## Contrast gain from polyphotolysis

A ballast molecule that carries several diazonaphthoquinone (DNQ) esters and inhibits dissolution until the last of them is photolysed makes the dissolution rate of a novolac film a steeper function of dose. With $q$ esters per molecule, the logarithmic slope of the rate is

$$
\gamma_q=\frac{d\ln R}{d\ln E}=\frac{q\,CE}{e^{CE}-1},
$$

where $R$ is the dissolution rate, $E$ the local dose and $C$ the photolysis constant of one ester. The derivation below gives this slope, its low-dose limit $q$, and the gain over a monoester under two comparisons: at equal dose and at equal dissolution rate.

### 1. Premises and conventions

1. **Ballast.** Before exposure, every ballast molecule carries the same number $q\ge 1$ of DNQ ester groups. A volume element of the film contains so many molecules that fractions may be set equal to probabilities.

2. **Photolysis.** A group counts as photolysed when it has lost N$_2$ and, after Wolff rearrangement and addition of water to the ketene, has become an indenecarboxylic acid. The light is monochromatic with frequency $\nu$. Each intact group has the same absorption cross section $\sigma$ (base e) and the same quantum yield $\Phi$, whatever the state of the other groups on its molecule. There is no thermal loss of DNQ and no back reaction.

3. **Inhibition.** A ballast molecule inhibits until all its $q$ esters are photolysed. From then on it does not inhibit. Such a molecule is called freed, and $f$ denotes the freed fraction of all ballast molecules.

4. **Dissolution.** The local rate is $R=R_m f$. The constant $R_m>0$ is the rate at complete photolysis and does not depend on dose. Developer and temperature are fixed.

5. **Dose.** The local fluence rate $I(t)$ is the radiant power per area that reaches the volume element, summed over directions. The local dose is $E=\int_0^t I(t')\,dt'$, an energy per area.

The slope $\gamma_q$ is taken with respect to this local dose. It is dimensionless, and it has the same value for natural and decadic logarithms, provided that both axes use the same base. If the local dose is a constant multiple of the incident dose, $\ln E$ and the logarithm of the incident dose differ by a constant, and the slope with respect to either is the same.

### 2. Photolysis of one ester

The photon fluence rate is $I/(h\nu)$. An intact group therefore absorbs photons at the rate $\sigma I/(h\nu)$ and is photolysed at the rate

$$
\frac{\Phi\sigma I}{h\nu}=C I,\qquad C=\frac{\Phi\sigma}{h\nu}.
$$

The constant $C$ has the dimension of area per energy, so $CE$ is a pure number.

Let $s$ be the probability that a given group is still intact. During $dt$ it falls by the fraction $CI\,dt$:

$$
\frac{ds}{dt}=-C\,I(t)\,s .
$$

Since $dE=I\,dt$, this becomes $ds/dE=-Cs$. With $s=1$ at $E=0$ the solution is $s=e^{-CE}$. The fluence rate may change during exposure, for instance because the film bleaches; its time integral is what enters. The probability that a given group has been photolysed is

$$
p=1-e^{-x},\qquad x=CE. \tag{1}
$$

### 3. Photolysis of the whole ballast molecule

By premise 2 the groups of one molecule react independently in the same light. The probability that all $q$ have reacted is the product of $q$ equal factors:

$$
f=p^{\,q}=\left(1-e^{-CE}\right)^q . \tag{2}
$$

The same result follows from the kinetics of the intermediate products. Let $P_k$ be the fraction of molecules with exactly $k$ photolysed groups. A molecule in state $k$ has $q-k$ intact groups and leaves this state at the rate $(q-k)C$ per unit dose. Hence

$$
\frac{dP_k}{dE}=C\left[(q-k+1)P_{k-1}-(q-k)P_k\right],\qquad P_{-1}=0, \tag{3}
$$

with $P_0=1$ and all other $P_k=0$ at $E=0$. The binomial distribution

$$
P_k=\binom{q}{k}p^k(1-p)^{q-k} \tag{4}
$$

meets the initial condition. To show that it solves (3), differentiate it and use $dp/dE=C(1-p)$, which follows from (1):

$$
\frac{dP_k}{dE}=C\left[k\binom{q}{k}p^{k-1}(1-p)^{q-k+1}-(q-k)\binom{q}{k}p^k(1-p)^{q-k}\right].
$$

The second term is $-(q-k)P_k$. In the first, $k\binom{q}{k}=(q-k+1)\binom{q}{k-1}$, so it equals $(q-k+1)P_{k-1}$. This is (3). The last member of the distribution, $P_q=p^q$, is the freed fraction (2).

The fraction of all ester groups that have reacted is $p$, while the fraction of molecules that have stopped inhibiting is $p^q$. For $q>1$ and $0<p<1$ the second is smaller than the first. The difference consists of photolysed groups on molecules that still inhibit.

### 4. Logarithmic slope of the dissolution rate

Premise 4 and (2) give

$$
R=R_m\left(1-e^{-CE}\right)^q. \tag{5}
$$

Taking the logarithm relative to $R_m$,

$$
\ln\frac{R}{R_m}=q\ln\left(1-e^{-x}\right).
$$

Because $x$ is proportional to $E$, $d/d\ln E=x\,d/dx$. Therefore

$$
\gamma_q=q\,x\,\frac{e^{-x}}{1-e^{-x}}=\frac{q\,x}{e^x-1}. \tag{6}
$$

The last step multiplies numerator and denominator by $e^x$. It is convenient to write

$$
\gamma_q=q\,b(x),\qquad b(x)=\frac{x}{e^x-1}. \tag{7}
$$

The two factors have separate origins. From $f=p^q$ one has $d\ln f/d\ln p=q$, which is the effect of requiring $q$ events on one molecule. The factor $b(x)=d\ln p/d\ln E$ belongs to the photolysis of a single ester and describes its saturation.

### 5. Low-dose limit and bounds

For $x>0$ the series of the exponential gives $e^x-1>x$, hence $b(x)<1$. A lower bound follows from the identity

$$
\frac{x}{e^x-1}+\frac{x}{2}=\frac{x}{2}\,\frac{e^x+1}{e^x-1}=\frac{x/2}{\tanh(x/2)} .
$$

For positive $u$, $\tanh u<u$, so the right-hand side exceeds 1. Together,

$$
q\left(1-\frac{CE}{2}\right)<\gamma_q<q\qquad (E>0). \tag{8}
$$

Both bounds tend to $q$ as $E\to0$, and so does $\gamma_q$. The shortfall from this limit is smaller than $qCE/2$.

The slope falls steadily with dose, since

$$
b'(x)=\frac{e^x-1-xe^x}{(e^x-1)^2}=\frac{e^x\left(1-x-e^{-x}\right)}{(e^x-1)^2}<0, \tag{9}
$$

where $e^{-x}>1-x$ for $x>0$ fixes the sign. As $x\to\infty$ the exponential in the denominator of $b$ outgrows $x$, and $\gamma_q\to0$: nearly all molecules are then freed, and further dose changes $f$ little.

### 6. Gain at equal dose

Compare a ballast with $q$ esters and one with a single ester, both with the same $C$ and exposed to the same local dose. The function $b(CE)$ is common to both, and

$$
\frac{\gamma_q(E)}{\gamma_1(E)}=q \tag{10}
$$

at every positive dose. The gain in slope is thus $q$ throughout, although the slope itself equals $q$ only in the limit of zero dose.

The same factor holds for finite dose steps. For two doses $E_2>E_1>0$, equation (5) gives

$$
\ln\frac{R(E_2)}{R(E_1)}=q\ln\frac{1-e^{-CE_2}}{1-e^{-CE_1}} . \tag{11}
$$

The rate ratio of the polyester is the rate ratio of the monoester raised to the power $q$. Integration of $\gamma_q<q$ over $\ln E$ also gives

$$
\frac{R(E_2)}{R(E_1)}<\left(\frac{E_2}{E_1}\right)^q. \tag{12}
$$

For a monoester, the rate ratio is therefore smaller than the dose ratio.

### 7. Gain at equal dissolution rate

At equal dose the polyester film dissolves more slowly, because $p^q<p$ for $q>1$. A second comparison adjusts the dose so that both films, with the same $C$ and $R_m$, have the same rate and hence the same $f$, with $0<f<1$. From (2), the ester conversion needed is $p=f^{1/q}$, and from (1) the dose is

$$
E_q(f)=-\frac{1}{C}\ln\left(1-f^{1/q}\right). \tag{13}
$$

For $q>1$, $f^{1/q}>f$, so $E_q(f)>E_1(f)$: the polyester needs more dose.

To express the slope through $p$, insert $x=-\ln(1-p)$ and $e^x-1=p/(1-p)$ into $b(x)$:

$$
b=h(p),\qquad h(p)=-\frac{(1-p)\ln(1-p)}{p}. \tag{14}
$$

The gain at equal rate is then

$$
G_q(f)=\frac{q\,h\!\left(f^{1/q}\right)}{h(f)} . \tag{15}
$$

**Upper bound.** By (9), $b$ decreases with $x$, and $x$ increases with $p$. Hence $h$ decreases with $p$. Since $f^{1/q}>f$ for $q>1$, the numerator in (15) is smaller than $q\,h(f)$, and $G_q<q$.

**Lower bound.** Hold $f$ fixed and let $q$ vary as a real number. With $p=f^{1/q}$ one has $q=\ln f/\ln p$, so the slope at fixed $f$ is

$$
q\,h(p)=(-\ln f)\,u(p),\qquad u(p)=\frac{(1-p)\ln(1-p)}{p\ln p}. \tag{16}
$$

Put $L=-\ln(1-p)$ and $M=-\ln p$, both positive. Differentiation of $\ln u$ gives

$$
\frac{d\ln u}{dp}=\frac{1}{1-p}\left(\frac1L-1\right)+\frac1p\left(\frac1M-1\right). \tag{17}
$$

The inequality $\ln y<y-1$, valid for positive $y\neq1$, yields $L<p/(1-p)$ with $y=1/(1-p)$, and $M<(1-p)/p$ with $y=1/p$. Thus

$$
\frac1L-1>\frac{1-2p}{p},\qquad \frac1M-1>\frac{2p-1}{1-p}.
$$

Inserted into (17), the two lower bounds are $(1-2p)/[p(1-p)]$ and its negative. Their sum is zero, so $d\ln u/dp>0$. As $q$ rises at fixed $f$, $p=f^{1/q}$ rises, and with it the slope. Therefore

$$
1<G_q(f)<q\qquad(q>1,\;0<f<1). \tag{18}
$$

**Limits.** As $f\to0$, both arguments of $h$ in (15) tend to zero, where $h\to1$, and $G_q\to q$. Near complete photolysis put $f=1-\delta$. Then $1-f^{1/q}=\delta/q+O(\delta^2)$, and the leading terms of (15) give

$$
G_q\to\frac{\ln q-\ln\delta}{-\ln\delta}\to1\qquad(\delta\to0).
$$

At equal rate, the gain thus runs from $q$ for slowly dissolving film to 1 for fully exposed film.

### 8. Slope across an image edge

Let the local dose $E(y)$ be positive and differentiable along a coordinate $y$ across an edge. The chain rule gives

$$
\frac{d\ln R}{dy}=\gamma_q\,\frac{d\ln E}{dy}. \tag{19}
$$

At equal dose profile, the logarithmic rate gradient of the polyester is $q$ times that of the monoester. If instead the whole dose profile is multiplied by a constant to restore the monoester's rate at one chosen position, $d\ln E/dy$ is unchanged, and the gradient there is larger by the factor $G_q$.

### 9. Two changes of the premises

**Mixed degrees of esterification.** Let a fraction $a_m$ of the ballast molecules carry $m\ge1$ esters, with $\sum_m a_m=1$, the same $C$ for all groups and the same inhibition by each unfreed molecule. The freed fraction is $f=\sum_m a_mp^m$, and

$$
\gamma=b(x)\,\langle m\rangle,\qquad \langle m\rangle=\frac{\sum_m m\,a_mp^m}{\sum_m a_mp^m}. \tag{20}
$$

The average is taken over the freed molecules. As $p\to0$, the smallest $m$ present dominates both sums. Any nonzero fraction of monoester therefore lowers the zero-dose limit of the slope to 1. Differentiation also gives

$$
p\,\frac{d\langle m\rangle}{dp}=\langle m^2\rangle-\langle m\rangle^2\ge0,
$$

so the average rises with conversion, up to $\sum_m m\,a_m$ at $p=1$.

**Residual dissolution.** Suppose that unexposed film dissolves at a rate $R_0$ with $0<R_0<R_m$, and replace premise 4 by $R=R_0+(R_m-R_0)f$. For uniform $q$,

$$
\gamma=\frac{q\,x}{e^x-1}\,w,\qquad w=\frac{(R_m-R_0)f}{R_0+(R_m-R_0)f}. \tag{21}
$$

As $E\to0$, $f\to0$ and $w\to0$, so the slope tends to zero. The limit $q$ thus rests on the proportionality $R\propto f$. At equal dose and $q>1$, the polyester has the smaller $f$ and hence the smaller $w$, and its gain over the monoester is below $q$.

### 10. Numerical illustration: a cumylphenol monoester

In the DNQ ester of 4-cumylphenol, the single phenolic hydroxyl group of the ballast carries the single DNQ group. Hence $q=1$, and a single photolysis event frees the molecule. Equations (5) and (6) become

$$
R=R_m\left(1-e^{-CE}\right),\qquad \gamma_1=\frac{CE}{e^{CE}-1}.
$$

The model film has an assumed photolysis constant $C$ = 0.02 cm²/mJ and an assumed fully exposed rate $R_m$ = 100 nm/s. The rates and doses below are results of this model. The local dose is 20 mJ/cm².

The exponent is $CE$ = 0.400. The freed fraction, here equal to the ester conversion, is 0.330, and the dissolution rate is 33.0 nm/s. The slope is

$\gamma_1$ = 0.813,

which lies between the bounds 0.800 and 1 of (8).

A finite dose step confirms the value. If the dose is multiplied by 1.1, the rate rises to 35.6 nm/s, a factor of 1.080. The mean slope over this step, $\ln(R_2/R_1)/\ln(E_2/E_1)$, is 0.805. It lies between the local slopes at the two ends, 0.813 and 0.796, as the steady fall (9) requires.

The monoester is the reference for the gain, so its own gain is 1. A model triester with the same assumed $C$ and $R_m$ shows what two further esters per molecule change:

| Model film | Dose (mJ/cm²) | Rate (nm/s) | Slope | Gain |
|---|---|---|---|---|
| Monoester, $q=1$ | 20 | 33.0 | 0.813 | 1 |
| Triester, $q=3$, equal dose | 20 | 3.58 | 2.44 | 3 |
| Triester, $q=3$, equal rate | 58.7 | 33.0 | 1.58 | 1.94 |

At equal dose, the triester has three times the slope of the monoester and a lower rate. Restoring the monoester's rate takes 2.93 times the dose and leaves a gain of 1.94, between the limits 1 and 3 set by (18).

The triester's rate climbs more steeply with dose than the monoester's, and both curves flatten as they approach the common rate $R_m$. Plotted is the rate (5) against the local dose on logarithmic axes, where the steepness of a curve represents $\gamma_q$, with $C$ = 0.02 cm²/mJ and $R_m$ = 100 nm/s for both films. The vertical line marks the comparison at the equal dose of 20 mJ/cm², and the horizontal line the one at the equal rate of 33.0 nm/s, which the triester reaches only at a higher dose.

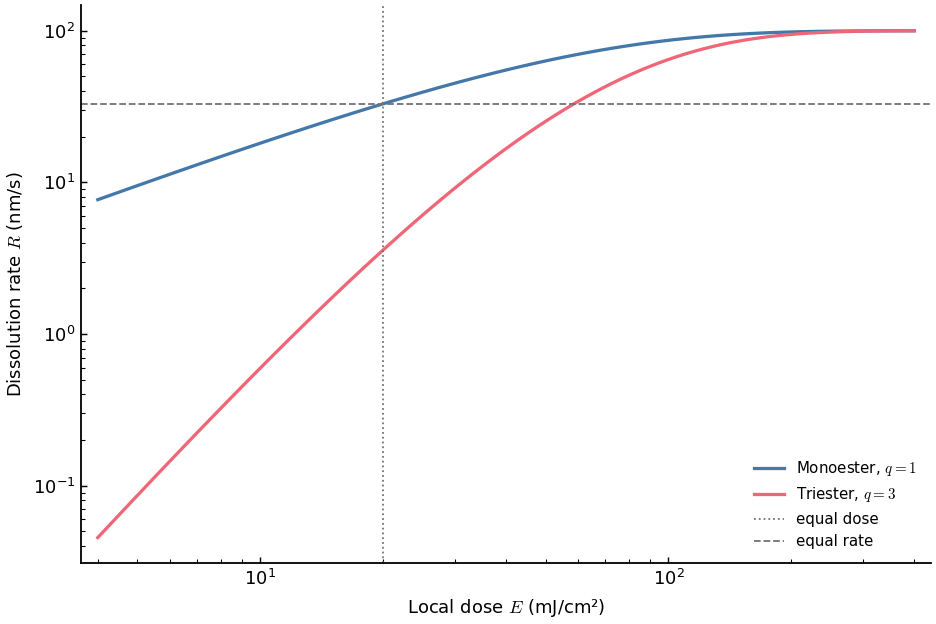

